Thermal stress from constant axial temperature curvature in a growing silicon crystal

PROBLEM AND CONVENTIONS

A long cylinder of radius R has no traction on its lateral surface and carries no net axial force. It is isotropic and linearly elastic, with constant Young's modulus E, Poisson ratio ν and linear expansion coefficient α. Strains are small, there are no body forces, and tension is positive. The radial displacement is u and the axial displacement is w. Temperature is measured from the uniform temperature at which the cylinder is free of stress:

T = T₀ + gz + a(z²/2 − r²/4)

This field satisfies steady conduction with constant conductivity and no heat source, ∇²T = 0, because z²/2 contributes a to the Laplacian and −r²/4 contributes −a. The task is to find the stress away from the ends.

Each normal strain is an elastic part e plus the free expansion αT:

ε_r = ∂u/∂r = e_r + αT
ε_θ = u/r = e_θ + αT
ε_z = ∂w/∂z = e_z + αT

Hooke's law gives E e_z = σ_z − ν(σ_r + σ_θ), and likewise for the other two directions. The shear strain is γ_rz = ∂u/∂z + ∂w/∂r = 2(1+ν)σ_rz/E.

We look for stresses that do not depend on z. Axial equilibrium then makes rσ_rz constant, and the free surface makes that constant zero. Radial equilibrium becomes d(rσ_r)/dr = σ_θ.

Setting: a Czochralski silicon crystal of diameter 200 mm with a = 20000 K/m², treated as an isotropic model crystal with assumed values α = 4.5 ppm/K, E = 150 GPa and ν = 0.25. The stresses below are those of this model. Its surface is colder than its axis by aR²/4 = 50 K.

WRONG ATTEMPT (do not use lines W1 to W5)

W1 (wrong). The part T₀ + gz + az²/2 is uniform over each cross section, so it expands each slice freely and causes no stress. Drop it and keep the radial profile τ(r) = −ar²/4.

W2 (wrong here). For this profile each cross section stays flat, so ε_z does not depend on r. This is generalised plane strain.

W3 (wrong here). With J(r) = ∫₀ʳ τ(s) s ds = −ar⁴/16, the generalised plane-strain formulas for zero net axial force are

σ_r = [αE/(1−ν)] [J(R)/R² − J(r)/r²]
σ_θ = [αE/(1−ν)] [J(R)/R² + J(r)/r² − τ]
σ_z = [αE/(1−ν)] [2J(R)/R² − τ]

W4 (wrong). Hence

σ_r = αEa(r² − R²) / [16(1−ν)]
σ_θ = αEa(3r² − R²) / [16(1−ν)]
σ_z = αEa(2r² − R²) / [8(1−ν)]

W5 (wrong). At the surface σ_θ = σ_z = αEaR²/[8(1−ν)] = 22.5 MPa, so the surface is in axial tension.

THE SYMPTOM

Put the dropped temperature terms back and ask whether the displacements fit together.

The hoop strain gives u = r(e_θ + αT). Since e_θ depends on r alone,

∂u/∂z = αr(g + az)

Flat slices give an ε_z that depends on z alone, so w = W(z) + f(r). The shear strain is therefore

γ_rz = αr(g + az) + f′(r)

A suitable f(r) can cancel the g term, but no function of r can cancel αarz at every z. Over an axial distance R, the surface shear stress would have to change by

αEaR²/[2(1+ν)] = 54 MPa

The surface is free, so σ_rz must be zero there at every z. The attempt contradicts its own boundary condition.

THE FAULTY LINE

The fault is in W1. A temperature that is uniform over each slice still differs from one slice to the next, so neighbouring slices expand radially by different amounts. To keep γ_rz = 0, the cross sections must bow. With a ≠ 0 the bowing changes along z, and this adds an r-dependent term to ε_z. W2 leaves that term out.

MENDED DERIVATION

Step 1: bowing. Keep the full T. Zero shear strain requires ∂w/∂r = −∂u/∂z = −αr(g + az), so

w = W(z) − αr²(g + az)/2
ε_z = W′(z) − αar²/2

Step 2: elastic axial strain. Subtract αT. Because e_z depends on r alone, W′(z) must equal α(T₀ + gz + az²/2) + C, with C constant. What remains is

e_z = C − αar²/2 + αar²/4 = C − αar²/4

Flat sections would have given C + αar²/4. The bowing reverses the sign of the r² term.

Step 3: in-plane compatibility. From u = rε_θ and ε_r = ∂u/∂r,

e_r − e_θ = r de_θ/dr − αar²/2

Hooke's law and radial equilibrium turn the left side into −(1+ν) r σ_r′/E, where a prime means d/dr. Eliminating σ_z through e_z gives

e_θ = [(1−ν²)σ_θ − ν(1+ν)σ_r]/E − νe_z

Insert this, with e_z′ = −αar/2, and collect terms:

(1−ν²)(σ_r + σ_θ)′ = (1−ν)αEar/2
(σ_r + σ_θ)′ = αEar/[2(1+ν)]

Step 4: radial and hoop stress. Integrate once, then use radial equilibrium in the form (r²σ_r)′ = r(σ_r + σ_θ). With σ_r finite on the axis and zero at r = R,

σ_r = αEa(r² − R²) / [16(1+ν)]
σ_θ = αEa(3r² − R²) / [16(1+ν)]

Step 5: axial stress. From σ_z = Ee_z + ν(σ_r + σ_θ), the r² term of σ_z is −αEar²/[4(1+ν)]. The mean of r² over the cross section is R²/2, so zero net axial force fixes the constant:

σ_z = αEa(R² − 2r²) / [8(1+ν)]

The end faces of a free crystal carry no traction, whereas this σ_z would require one. That traction has no net force and, by axial symmetry, no net moment. By Saint-Venant's principle, removing it changes the stress near the ends and leaves the result above in force far from them.

Step 5 gives the right axial stress, plotted here against r together with the wrong one from W4, for the model crystal of diameter 200 mm with a = 20000 K/m², α = 4.5 ppm/K, E = 150 GPa and ν = 0.25. The right stress falls from tension on the axis to compression at the surface, while the wrong one rises from compression to tension. Both vanish at r = R/√2 = 70.7 mm, and everywhere else they have opposite signs.

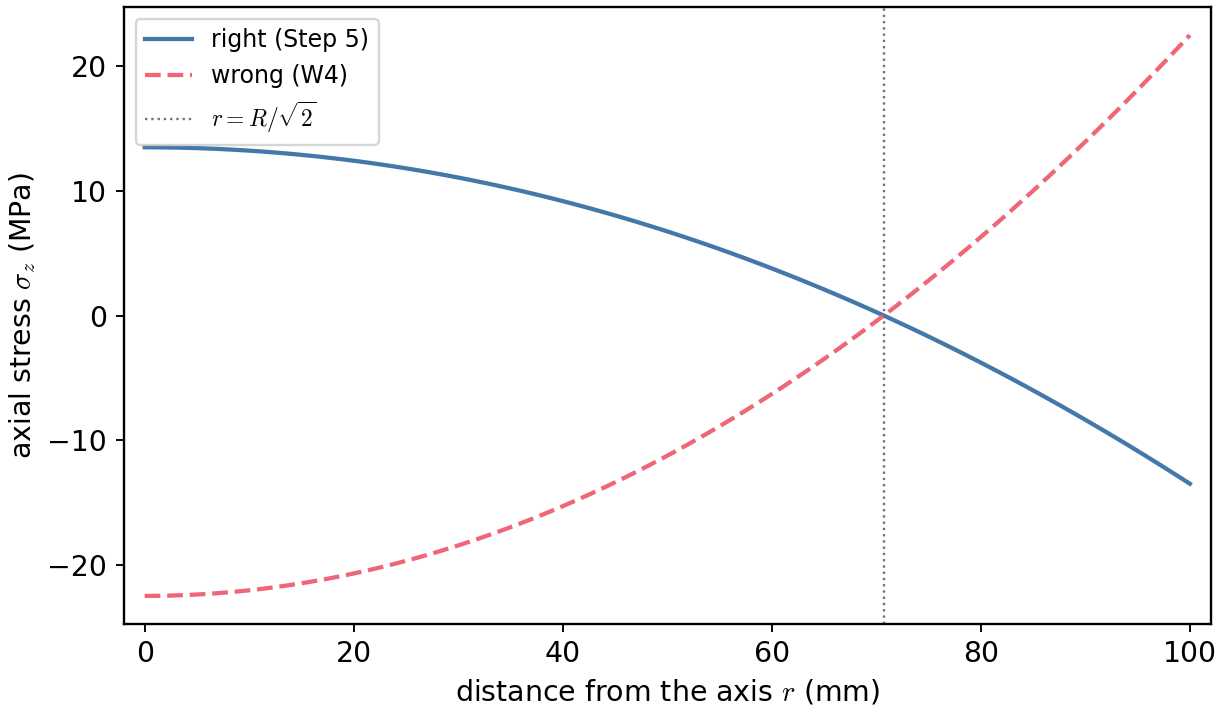

Check by displacements. The solution corresponds to

u = αr[T₀ + gz + az²/2 − a(r² + R²)/16]
w = α[T₀z + gz²/2 + az³/6 + aR²z/8 − r²(g + az)/2]

Differentiating these and applying Hooke's law returns the three stresses and zero shear. The three normal stresses add to zero at every r.

At the surface,

σ_θ = −σ_z = αEaR²/[8(1+ν)]

For a > 0 the surface is in hoop tension and axial compression of equal size.

SIZE OF THE ERROR

Surface values for the model crystal, in MPa:

Hoop stress: wrong 22.5, right 13.5
Axial stress: wrong 22.5, right −13.5

The error in the surface axial stress, wrong minus right, is

αEaR²/[4(1−ν²)] = 36 MPa

This is 2.67 times the size of the right value. The hoop stress keeps its sign but is too large by the factor (1+ν)/(1−ν) = 1.67.

At the surface, the von Mises stress nearly hides the mistake in this model. There σ_r = 0, so

σ_vM = √(σ_θ² − σ_θσ_z + σ_z²)

The wrong stresses give 22.5 MPa and the right ones 23.4 MPa, a difference of 3.8 % of the right value. Compare the signed components instead: the wrong pair has equal signs and the right pair has opposite signs.